\section{Local isotopic equilibrium in oxygen exchange between O$_2$ and silica}

Dissolved O$_2$ of concentration $C$ and diffusivity $D$ carries oxygen through silica whose $N$ network oxygens per volume move by exchange with the molecules alone. If the molecules and the network have the same isotopic composition at each depth, the tracer diffusivity is
\begin{equation}
D^*=\frac{2CD}{N+2C}\simeq\frac{2CD}{N}\qquad(2C\ll N).
\label{eq:dstar}
\end{equation}
The premise of equal composition is local isotopic equilibrium. A finite exchange rate removes it and lowers the amount of tracer taken up in a given time. The first correction to the uptake is derived here and evaluated for $^{18}$O$_2$ at 1000 $^\circ$C and 10 atm.

\subsection{Where the assumption enters}

Silica filling the half-space $z>0$ is first equilibrated with O$_2$ of ordinary isotopic composition. At $t=0$ the gas is replaced by $^{18}$O$_2$ at the same pressure, so $C$ stays uniform. Let $x(z,t)$ and $y(z,t)$ be the $^{18}$O fractions in the molecules and in the network, each shifted and scaled so that the initial value is 0 and the value in the gas is 1.

Three premises fix the exchange. A given oxygen atom in a molecule changes places with a network oxygen at the rate $\gamma$. The two atoms that change places are uncorrelated in isotope. Isotopic mass affects neither $D$ nor $\gamma$. Each exchange involves one atom from either side, so a given network oxygen is replaced at the rate $\kappa$ with
\begin{equation}
N\kappa=2C\gamma .
\label{eq:balance}
\end{equation}
The tracer balances are
\begin{align}
\frac{\partial x}{\partial t}&=D\frac{\partial^2x}{\partial z^2}-\gamma(x-y),
\label{eq:x}\\
\frac{\partial y}{\partial t}&=\kappa(x-y).
\label{eq:y}
\end{align}
Multiplying the first by $2C$, the second by $N$, and adding cancels the exchange terms by Eq.~\eqref{eq:balance}:
\begin{equation}
\frac{\partial}{\partial t}\left(2Cx+Ny\right)=2CD\,\frac{\partial^2x}{\partial z^2}.
\label{eq:sum}
\end{equation}
This conservation law holds for any exchange rate, but it contains two unknown functions. Setting $x=y$ closes it and gives a diffusion equation with the coefficient of Eq.~\eqref{eq:dstar}. This is the step at which local equilibrium enters.

Equation~\eqref{eq:y} shows what the step discards. It can be written as
\begin{equation}
x-y=\frac{1}{\kappa}\frac{\partial y}{\partial t},
\end{equation}
so the network lags behind the molecules wherever its composition is still rising. The relevant rate is $\kappa$, the replacement rate of a network oxygen. By Eq.~\eqref{eq:balance} it is smaller than $\gamma$ by the factor $2C/N$. Many exchanges per molecule during the anneal therefore do not by themselves ensure local equilibrium; the network oxygens must also have been replaced.

\subsection{The first correction}

Let a tilde denote the Laplace transform in time, with variable $p$. With zero initial values, Eq.~\eqref{eq:y} gives $\tilde y=\kappa\tilde x/(p+\kappa)$. Substitution into Eq.~\eqref{eq:x} gives $\partial^2\tilde x/\partial z^2=q^2\tilde x$, where
\begin{equation}
q^2=\frac{p\,(p+\kappa+\gamma)}{D\,(p+\kappa)} .
\label{eq:q}
\end{equation}
The molecules at $z=0$ are taken to have the composition of the gas, so $x(0,t)=1$. The solution that vanishes at large depth is $\tilde x=e^{-qz}/p$. Tracer enters through the surface as molecules, with flux $-2CD\,\partial x/\partial z$ at $z=0$. The uptake per area $M(t)$ is the time integral of this flux, and its transform is
\begin{equation}
\tilde M=\frac{2CD\,q}{p^2}.
\label{eq:mtrans}
\end{equation}

Since $D^*=D\kappa/(\kappa+\gamma)$ by Eqs.~\eqref{eq:dstar} and \eqref{eq:balance}, Eq.~\eqref{eq:q} can be factored and expanded for small $p$:
\begin{equation}
q=\sqrt{\frac{p}{D^*}}\;
\sqrt{\frac{1+p/(\kappa+\gamma)}{1+p/\kappa}}
=\sqrt{\frac{p}{D^*}}\left(1-\frac{p\tau}{2}+\dots\right),
\end{equation}
with the lag time
\begin{equation}
\tau=\frac1\kappa-\frac1{\kappa+\gamma}
=\frac{N}{N+2C}\,\frac1\kappa .
\label{eq:tau}
\end{equation}
The functions $p^{-3/2}$ and $p^{-1/2}$ are the transforms of $2\sqrt{t/\pi}$ and $1/\sqrt{\pi t}$. With $2CD=(N+2C)D^*$, the uptake at times long compared with $\tau$ becomes
\begin{equation}
M(t)=2(N+2C)\sqrt{\frac{D^*t}{\pi}}
\left(1-\frac{\tau}{4t}+\dots\right).
\label{eq:muptake}
\end{equation}
The factor in front of the bracket is the uptake under local equilibrium.

Suppose that an apparent diffusivity $D_{\rm app}$ is extracted from the uptake by means of the local-equilibrium formula $M=2(N+2C)\sqrt{D_{\rm app}t/\pi}$. Since $D_{\rm app}$ varies as $M^2$, the relative correction doubles:
\begin{equation}
D_{\rm app}=D^*\left(1-\frac{\tau}{2t}+\dots\right).
\label{eq:dapp}
\end{equation}
The correction vanishes as $1/t$ for any nonzero $\gamma$. Slow exchange thus postpones the approach to $D^*$ but leaves its long-time value unchanged.

The correction can also be stated as a comparison of lengths. Equations~\eqref{eq:dstar}, \eqref{eq:balance} and \eqref{eq:tau} give
\begin{equation}
D^*\tau=\frac{D\gamma}{(\kappa+\gamma)^2}\simeq\frac{D}{\gamma}\equiv\ell^2
\qquad(2C\ll N).
\end{equation}
Here $\ell$ is the distance scale over which a molecule diffuses before a given one of its atoms is exchanged. The relative loss of uptake is then $\ell^2/(4D^*t)$: it is small when the tracer has penetrated much farther than $\ell$.

\subsection{A closed form for dilute molecules}

For $2C\ll N$ and $t\gg1/\gamma$, the terms $p+\kappa$ can be dropped beside $\gamma$ in the numerator of Eq.~\eqref{eq:q}. This leaves $q=\ell^{-1}\sqrt{p/(p+\kappa)}$. In the same limit $2CD=N\kappa\ell^2$, and the transform of the surface flux is $N\kappa\ell/\sqrt{p(p+\kappa)}$. Its inverse is $N\kappa\ell\,e^{-\kappa t/2}I_0(\kappa t/2)$, where $I_n$ is the modified Bessel function of the first kind. Integration over time gives
\begin{equation}
M(t)=N\kappa\ell\,t\,e^{-\kappa t/2}
\left[I_0\!\left(\frac{\kappa t}{2}\right)+I_1\!\left(\frac{\kappa t}{2}\right)\right].
\label{eq:closed}
\end{equation}
Division by the local-equilibrium uptake $2N\ell\sqrt{\kappa t/\pi}$ gives the ratio
\begin{equation}
r(\kappa t)=\frac{\sqrt{\pi\kappa t}}{2}\,e^{-\kappa t/2}
\left[I_0\!\left(\frac{\kappa t}{2}\right)+I_1\!\left(\frac{\kappa t}{2}\right)\right]
=1-\frac{1}{4\kappa t}+\dots
\label{eq:ratio}
\end{equation}
The last form is the expansion for large $\kappa t$. It agrees with Eq.~\eqref{eq:muptake}, because $\tau\simeq1/\kappa$ for dilute molecules. When $1/\gamma\ll t\ll1/\kappa$, the bracket and the exponential in Eq.~\eqref{eq:closed} tend to 1, and the uptake is $N\kappa\ell t$. It then grows linearly in time instead of as $\sqrt t$.

The uptake relative to local equilibrium is plotted against $\kappa t$ for dilute molecules and $t\gg1/\gamma$, from the closed form and from its first correction. Both curves approach 1 from below at large $\kappa t$. Toward shorter times they separate and then cross near $\kappa t=$ 0.65, below which the first correction overstates the loss.

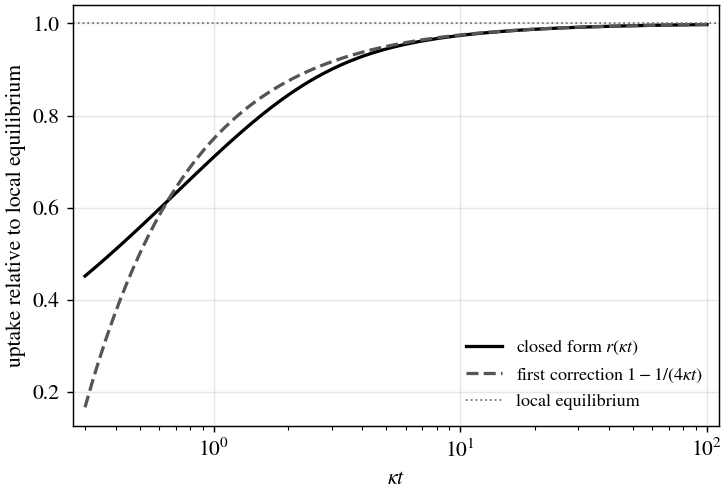

\subsection{Size at the stated temperature and pressure}

The following numbers belong to a model silica. Its assumed parameters at 1000 $^\circ$C are a network oxygen density $N=$ 4.4 × 10²² cm$^{-3}$, a molecular diffusivity $D=$ 5 × 10⁻⁹ cm$^2$/s, an exchange rate $\gamma=$ 10 s$^{-1}$ and an O$_2$ concentration of 5 × 10¹⁶ cm$^{-3}$ at 1 atm. Henry's law, $C\propto P$, then gives $C=$ 5.00 × 10¹⁷ cm$^{-3}$ at 10 atm. The resulting long-time diffusivity is $D^*=$ 1.14 × 10⁻¹³ cm$^2$/s.

A network oxygen is replaced at the rate $\kappa=$ 2.27 × 10⁻⁴ s$^{-1}$, and the lag time is $\tau=$ 4400 s. For an anneal of 36000 s, the first correction lowers the uptake by 3.1 per cent and the apparent diffusivity by 6.1 per cent. The closed form gives 3.2 and 6.4 per cent. The lengths behind these values are $\ell=$ 224 nm and $\sqrt{D^*t}=$ 640 nm. The dilute approximation in Eq.~\eqref{eq:dstar} neglects a relative term $2C/N=$ 2.3 × 10⁻⁵, which is smaller than the exchange correction.

The table compares the uptake relative to local equilibrium at four anneal times, with temperature and pressure unchanged.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $\kappa t$ & $1-\tau/(4t)$ & $r(\kappa t)$\\
\hline
4000 & 0.909 & 0.725 & 0.689\\
12000 & 2.73 & 0.908 & 0.889\\
36000 & 8.18 & 0.969 & 0.968\\
108000 & 24.5 & 0.990 & 0.990\\
\hline
\end{tabular}
\end{center}

At each listed time the first-order value lies above the closed form, so the first correction understates the loss.

The surface composition gives a separate measure of the lag. With $x(0,t)=1$, Eq.~\eqref{eq:y} integrates to
\begin{equation}
y(0,t)=1-e^{-\kappa t}.
\end{equation}
After 36000 s the network at the surface falls short of the gas composition by 2.8 × 10⁻⁴. This shortfall is smaller than the relative loss of uptake. A surface composition close to that of the gas therefore does not exclude the larger correction to $D_{\rm app}$.

\subsection{Consequences for pressure and temperature dependence}

Let $C=KP$, with $K$ and $\gamma$ independent of pressure. For dilute molecules $D^*\tau=D/\gamma$, and Eq.~\eqref{eq:dapp} becomes, to first order,
\begin{equation}
D_{\rm app}=\frac{2KD}{N}\,P-\frac{D}{2\gamma t}.
\label{eq:pressure}
\end{equation}
At fixed anneal time the slope against pressure is that of $D^*$, while strict proportionality is lost. The line extrapolates to zero at
\begin{equation}
P_0=\frac{N}{4K\gamma t},
\end{equation}
which is 0.61 atm for the model silica and an anneal of 36000 s. This pressure is an extrapolated intercept: there $\kappa t=1/2$, outside the condition $\kappa t\gg1$ used for Eq.~\eqref{eq:pressure}. A fit of the slope to data with $\kappa t\gg1$ recovers $2KD/N$ to first order, whereas the quotient $D_{\rm app}/P$ retains the correction.

For the temperature dependence, let $D$, $K$ and $\gamma$ follow Arrhenius laws with energies $E_D$, $H$ and $E_\gamma$, each in the form $e^{-E/k_BT}$, and let $N$ be constant. At fixed pressure $D^*$ has the activation energy $E_D+H$ of the permeability $KD$. The lag time varies as $e^{(E_\gamma+H)/k_BT}$. Differentiating $-\ln D_{\rm app}$ with respect to $1/k_BT$ at fixed $t$ gives, to first order in $\tau/t$,
\begin{equation}
E_{\rm app}=E_D+H+\frac{\tau}{2t}\,(E_\gamma+H).
\end{equation}
With assumed energies $E_D=$ 1.2 eV, $H=$ −0.2 eV and $E_\gamma=$ 2.0 eV, the permeability energy is 1 eV. For the anneal of 36000 s at 1000 $^\circ$C and 10 atm, the correction adds 0.11 eV. The activation energy of permeability is recovered as $\tau/t$ tends to zero.